Nuclear charge from two radial orbitals

A closed-shell atom or ion has two 1s and two 2s electrons. Its nuclear charge Z is unknown. The table lists its two Hartree-Fock radial functions at three points near the nucleus. The values were made for this exercise, in the form a fully numerical calculation would give, and are rounded to six decimals.

r (bohr)    P(1s)    P(2s)   (bohr^(−1/2))
0.01    0.140858    0.026132
0.02    0.270709    0.050204
0.03    0.390235    0.072327

Find Z, the two amplitudes at the nucleus, and the density and its slope there, each with an error bound.

Conventions. Atomic units are used throughout. The nucleus is a fixed point charge and the treatment is nonrelativistic. An orbital is P(r)/r times a spherical harmonic, with P real, ∫P² dr = 1, and P positive just outside r = 0.

STEP 1. WHICH TERMS MATTER FIRST?

For an orbital i with angular momentum l in a closed-shell atom, the radial equation is

P″ = [l(l+1)/r² − 2Z/r + 2(V(r) − ε)] P − 2X(r).

V is the direct potential of all electrons. X is the exchange term, a sum of constants times Yᵏ(r) Pⱼ(r) over occupied orbitals j and multipoles k, where

Yᵏ(r) = r^(−k−1) ∫₀^r PᵢPⱼ sᵏ ds + rᵏ ∫_r^∞ PᵢPⱼ s^(−k−1) ds.

Predict: at which power of r does exchange enter, compared with the leading part of P″?

Answer. An orbital that is finite at the nucleus starts as r^(l+1), so P″ starts as r^(l−1) for l ≥ 1. For l = 0 that leading coefficient vanishes, and the same counting of powers applies. The multipoles obey |l − lⱼ| ≤ k ≤ l + lⱼ. The upper limit makes the second integral converge at r = 0, so Yᵏ is of order rᵏ. The product YᵏPⱼ is then of order r^(k+lⱼ+1), and the lower limit on k makes this r^(l+1) or higher. V is finite at r = 0, so VP is also of order r^(l+1). Both terms therefore stand two powers above r^(l−1).

Insert P = A r^(l+1)(1 + a₁r + …). The terms in r^l give

[(l+2)(l+1) − l(l+1)] a₁ + 2Z = 0, so a₁ = −Z/(l+1).

Hence P = A r^(l+1) [1 − Zr/(l+1) + O(r²)]. Direct and exchange terms first change the bracket at order r².

STEP 2. TWO MORE COEFFICIENTS FOR s ORBITALS

Three data points per orbital can fix three unknowns. One is A and one is Z.

Predict: how many new unknowns do the r² and r³ terms bring in?

Answer. One. For two s orbitals, k = 0 and

Yᵢⱼ′(r) = −(1/r²) ∫₀^r PᵢPⱼ ds.

The integral is of order r³, so Yᵢⱼ′ is of order r and Yᵢⱼ has no linear term. Step 1 gives both s orbitals the same linear coefficient −Z, so the ratio Pⱼ/Pᵢ has no linear term either. Here V = 2Y₁₁ + 2Y₂₂ and Xᵢ = Σⱼ YᵢⱼPⱼ. The equation becomes

Pᵢ″ = [−2Z/r + 2uᵢ + O(r²)] Pᵢ,
uᵢ = V(0) − εᵢ − Σⱼ Yᵢⱼ(0) Aⱼ/Aᵢ.

All direct, exchange and energy terms at this order are collected in the single number uᵢ. With P = Ar(1 + a₁r + a₂r² + a₃r³ + …), successive powers of r give

2a₁ = −2Z
6a₂ = −2Za₁ + 2u
12a₃ = −2Za₂ + 2ua₁

and therefore

a₁ = −Z,  a₂ = (Z² + u)/3,  a₃ = −Z(Z² + 4u)/18.

STEP 3. ELIMINATE A AND u

Let R = P/r. Separate the part of the series that contains u:

R(r) = A f(r) + A u g(r),
f(r) = 1 − Zr + Z²r²/3 − Z³r³/18,
g(r) = r²/3 − 2Zr³/9.

For a trial Z, these are three linear equations for the two numbers A and Au.

Predict: what condition picks out the right Z?

Answer. The columns Rₖ, fₖ, gₖ (k = 1, 2, 3) must be linearly dependent. With spacing h and rₖ = kh, the condition is D(Z) = 0, where

D(Z) = (c₁R₁ + c₂R₂ + c₃R₃)/h³,
c₁ = f₂g₃ − f₃g₂,  c₂ = f₃g₁ − f₁g₃,  c₃ = f₁g₂ − f₂g₁.

This is the 3 × 3 determinant of the columns, divided by h³. If the data belong to a charge Z*, then D(Z) tends to 2(Z* − Z)A/3 as h → 0. The limit has one root, Z = Z*, and the root sought at finite h is its continuation.

For both orbitals D has opposite signs at Z = 2 and Z = 8. Solving numerically between these limits gives

from 1s: Z = 3.9998
from 2s: Z = 4.0005

The plot below shows D(Z) for the two orbitals between these limits, with the spacing fixed at h = 0.01 bohr. The 1s curve is much steeper than the 2s curve, yet both cross zero close to Z = 4.

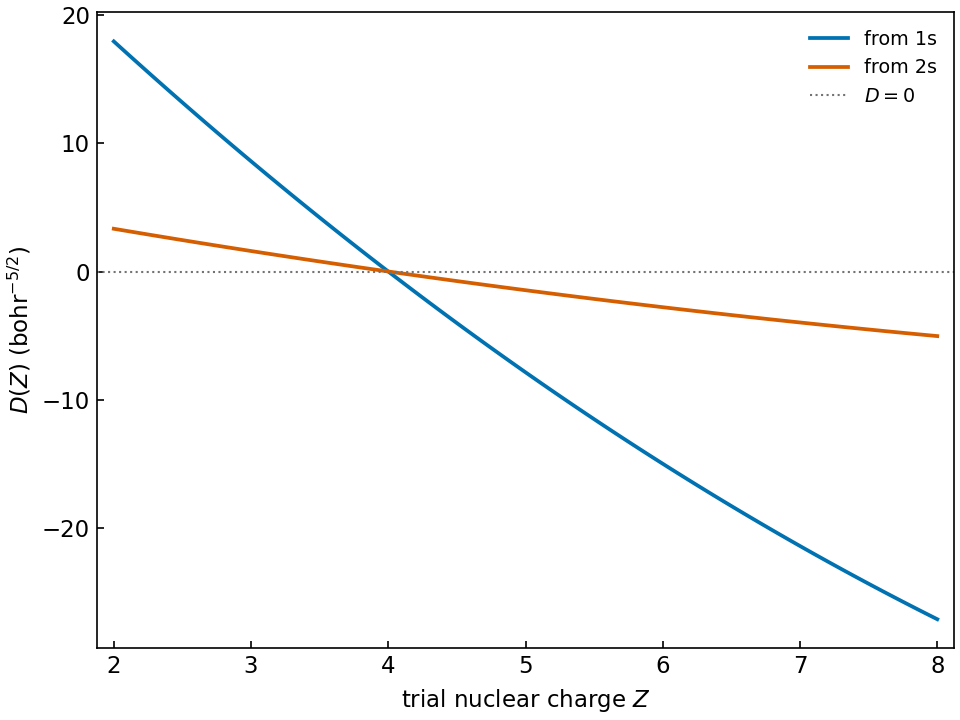

STEP 4. HOW FAR CAN Z BE TRUSTED?

There are two sources of error. Rounding can shift each P by up to δ = 5 × 10⁻⁷. The series also omits a₄r⁴. Its size is limited here by an assumed bound, |a₄| ≤ b with b = 12 bohr⁻⁴. Terms from r⁵ on are dropped, and errors are carried to first order.

Predict: how does the root move when one Pₖ changes?

Answer. Differentiating D = 0 gives

Sₖ = ∂Z/∂Pₖ = −cₖ/(rₖ h³ D′(Z)).

Rounding errors are independent in sign, so their worst case adds absolute values. The omitted term shifts all three values together, by A a₄ rₖ⁵, so its signs must be kept until the sum is done:

ΔZ = δ Σ|Sₖ| + b A |Σ Sₖ rₖ⁵|.

The amplitude needed here comes from the first and third data points at the root:

A = (R₁g₃ − R₃g₁)/(f₁g₃ − f₃g₁).

The results are

1s: rounding 0.0018, omitted term 8.0 × 10⁻⁴, total 0.0026
2s: rounding 0.0095, omitted term 8.0 × 10⁻⁴, total 0.010

Each interval Z ± ΔZ contains 4 and is narrower than 1, so it contains no other integer. A nuclear charge number is an integer, hence Z = 4. With four electrons the system is neutral beryllium.

STEP 5. USE THE INTEGER

Z is now known without error, so A and u can be found again with Z = 4 in f and g. The first and third points suffice. The formula for A is the one above, and

u = (R₃f₁ − R₁f₃)/(R₁g₃ − R₃g₁).

Predict: if P₁ and P₃ were both wrong by the same factor, would u change?

Answer. No. The factor cancels, so u depends on the ratio R₃/R₁ alone. Write ηₖ for the relative error of Pₖ. Differentiating R₁(f₃ + ug₃) = R₃(f₁ + ug₁) gives

du = K(η₃ − η₁),  K = R₁R₃/[A²(f₁g₃ − f₃g₁)].

Differentiating R₁ = A(f₁ + ug₁) then gives

dA/A = (1 + m)η₁ − mη₃,  m = K A g₁/R₁.

For rounding, |ηₖ| ≤ δ/Pₖ with independent signs. For the omitted term, ηₖ = A a₄ rₖ⁴/Rₖ with a common a₄. Adding the two worst cases gives

1s: A = 14.6600 ± 8 × 10⁻⁵,  u = 9.42 ± 0.056
2s: A = 2.7200 ± 6 × 10⁻⁵,  u = 5.96 ± 0.13

A is in bohr^(−3/2) and u in hartree. The two intervals for u do not overlap.

Predict: what does the table show if P(2s) is divided by P(1s)?

Answer. The common linear term cancels, and

P(2s)/P(1s) = (A₂ₛ/A₁ₛ)[1 + (u₂ₛ − u₁ₛ)r²/3 + O(r³)].

Since u₂ₛ is smaller than u₁ₛ, the ratio falls as r grows from zero. In the data it goes from 0.18552 at the first point to 0.18534 at the third.

STEP 6. THE DENSITY AT THE NUCLEUS

For two doubly occupied s orbitals,

ρ(r) = [P(1s)² + P(2s)²]/(2πr²).

Predict: the orbitals have different amplitudes and different u. Does the relative slope of ρ at the nucleus depend on either?

Answer. No. Squaring the series gives P²/r² = A²(1 − 2Zr + …) for each s orbital. The factor −2Z is common to both, so

ρ′(0) = −2Z ρ(0),

where the derivative is taken from r > 0. The relation also holds for closed-shell atoms with occupied orbitals of l ≥ 1, because their contributions to ρ start as r^(2l) and change neither ρ(0) nor ρ′(0).

The density at the nucleus and its error bound are

ρ(0) = (A₁ₛ² + A₂ₛ²)/(2π),
Δρ(0) = (A₁ₛ ΔA₁ₛ + A₂ₛ ΔA₂ₛ)/π.

With Z = 4 the slope is −8ρ(0), and its error is 8Δρ(0):

ρ(0) = 35.382 ± 4 × 10⁻⁴ bohr⁻³
ρ′(0) = -283.06 ± 0.003 bohr⁻⁴

RESULT

The data give Z = 4 from each orbital separately, and the amplitudes, the values of u and the density follow with the stated bounds. These bounds rest on the rounding limit δ, the assumed limit b on |a₄|, the neglect of terms from r⁵ on, and first-order error propagation.